A plasma source must deliver oxygen atoms at any pressure from 0.1 to 10 mTorr. Atoms are lost when two neighbours adsorbed on the wall leave as a molecule. We want the loss per arriving atom, $\gamma$, to stay below 0.002. Which single wall temperature should we set? The curves describe a model wall with illustrative energy barriers and no other loss; a real wall needs measured curves.

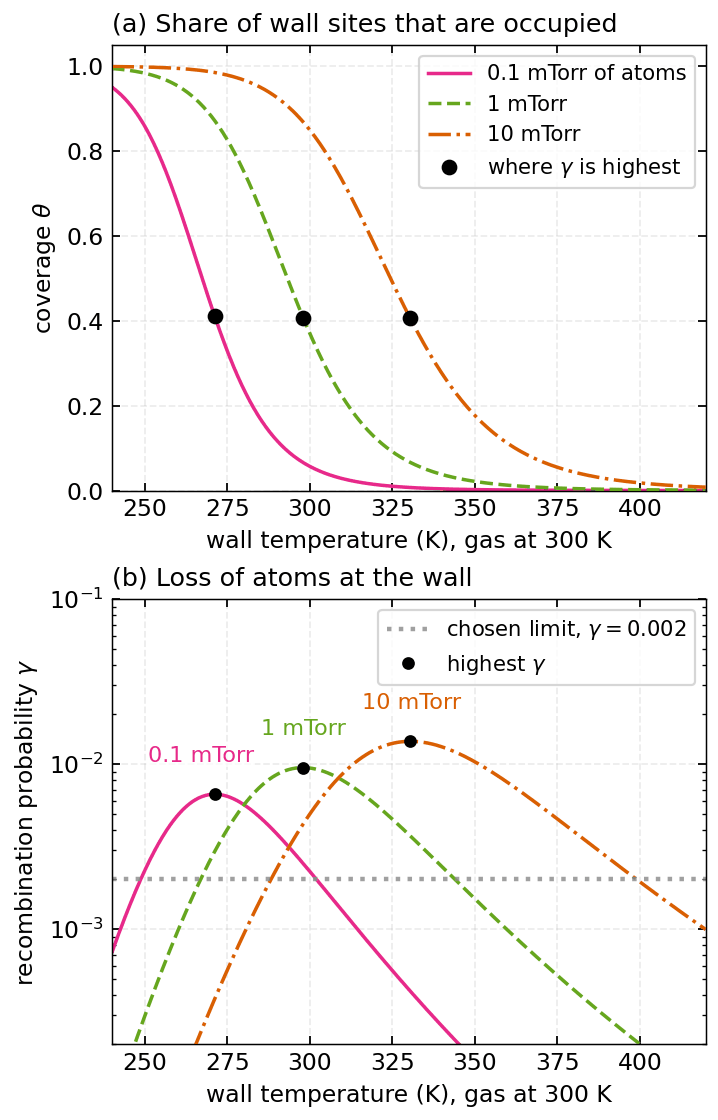

Each curve in (b) dips below the dotted line on both sides of its peak, and (a) shows why. A cold wall is nearly full, so most arriving atoms find no free site. A hot wall is nearly empty, so an adsorbed atom spends little of its stay beside a partner and seldom recombines.

The two remedies have different worst cases. On the cold side the lowest pressure decides, because it fills the wall least: the magenta curve demands a wall just below 250 K. On the hot side the highest pressure decides, because it supplies the most partners. Follow the orange curve down to its right-hand crossing and you have the minimum hot setting.

Compare the slopes at these two crossings. The orange one is gentler, so the same drift in temperature changes $\gamma$ less. If the source tolerates the heat, choose the hot wall, set somewhat above the crossing.